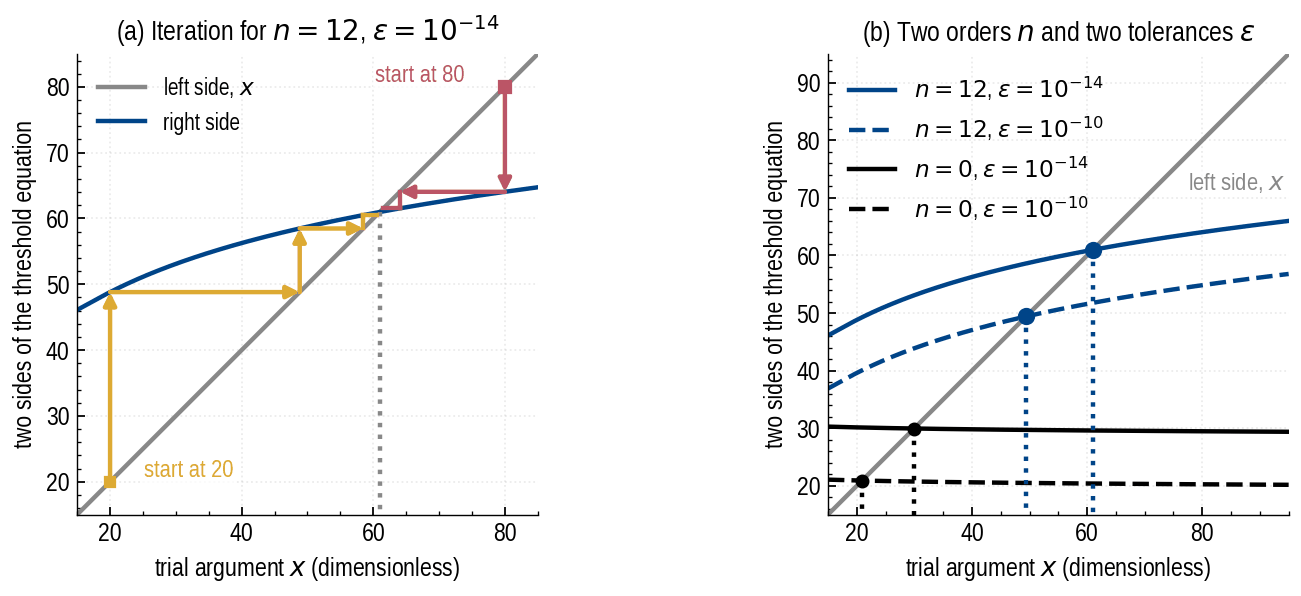

**Exercise**

An integral code replaces the Boys function $F_n(x)=\int_0^1 t^{2n}e^{-xt^2}\,dt$ by $A_n(x)=\Gamma(n+\tfrac12)/(2x^{n+1/2})$ above a cutoff in $x$. The replacement extends the integral to infinity. With $k=n-\tfrac12$ and $x>k$, the added tail is estimated by $e^{-x}/[2(x-k)]$, an upper bound for $n\ge1$. Dividing by $A_n$ gives the estimated relative error

$$\rho_n(x)=\frac{x^k e^{-x}}{\Gamma(n+\frac12)\,(1-k/x)}.$$

Setting $\rho_n=\varepsilon$ and taking logarithms gives the threshold equation $x=g(x)$, with

$$g(x)=\ln\frac1\varepsilon+k\ln x-\ln\Gamma(n+\tfrac12)-\ln\!\left(1-\frac kx\right).$$

The figure shows both sides of this equation and its solution by the iteration $x\to g(x)$. Rounding error is not included.

1. A programmer determines the cutoff for $n=0$, $\varepsilon=10^{-14}$ and uses it for $n=12$ as well. Estimate the relative error of $A_{12}$ at that cutoff from panel (b), without evaluating $\rho_{12}$.
2. From the two blue dots in panel (b), find the mean slope of the solid blue curve between their abscissae. Use the known effect of $\varepsilon$ on $g$, not a tangent drawn by eye.
3. Use this slope to continue both staircases in panel (a). How many evaluations of $g$, counted from the start, bring each within 0.01 of the root? If the iteration is stopped early, which start gives a usable cutoff?

**Solution**

**1. The vertical gap measures the error.** Subtracting $x$ from $g(x)$ leaves

$$g(x)-x=\ln\frac{\rho_n(x)}{\varepsilon}.$$

The height of a curve above the grey diagonal is therefore the logarithm of the factor by which the tolerance is missed.

The solid black curve meets the diagonal at $x\approx30$. Directly above, the solid blue curve stands at about 53, so the gap is 23 and

$$\rho_{12}\approx10^{-14}\,e^{23}\approx1\times10^{-4}.$$

A reading error of 0.5 changes this by a factor of 1.6. The dashed blue curve provides a check: its height of about 44 gives $10^{-10}e^{14}\approx1.2\times10^{-4}$. The two curves belong to different tolerances but describe the same error.

**2. The dots give the slope.** Going from $\varepsilon=10^{-10}$ to $10^{-14}$ lifts $g$ by $4\ln10=9.21$ at every $x$. The blue root moves further, from about 49.5 to 61, or by $\Delta x\approx11.5$. The extra distance comes from the rise of the curve itself. If $m$ is its mean slope over this interval,

$$\Delta x=9.21+m\,\Delta x,\qquad m=1-\frac{9.21}{11.5}\approx0.20.$$

The black curves are almost flat, so their roots move by nearly the bare vertical shift. A tighter tolerance thus costs more range at $n=12$ than at $n=0$.

**3. The same slope sets the convergence.** Near the root, each evaluation multiplies the remaining distance by roughly the local slope. The curve flattens towards the right, so $m=0.20$ is a slightly cautious value at the upper root.

Each vertical segment in panel (a) is one evaluation. The red path has two, and ends about 0.5 above the root. Continuing it gives

$$0.5\to0.1\to0.02\to0.004,$$

three more evaluations, hence **five in total**. The yellow path has three and ends about 0.5 below the root. It also needs three more, hence **six in total**. Starting at 20 instead of 80 costs only one extra evaluation, although the first yellow step runs through the steeper part of the curve.

The side of approach matters more. The slope is positive and below 1 along both paths, so neither staircase crosses the root. Every red iterate lies where the blue curve is below the diagonal: $\rho_{12}<\varepsilon$, and **the start at 80 gives a usable cutoff at any stage**. Every yellow iterate lies where the tolerance is still missed. At the end of the drawn yellow path the gap is about $0.5\,(1-0.20)=0.4$, so the estimated error is $e^{0.4}\approx1.5$ times the tolerance.

For $n=12$, then, the slope has two effects: it multiplies the iteration error by about $m$ per step, and it stretches the response to a change in $\ln(1/\varepsilon)$ by $1/(1-m)\approx1.25$.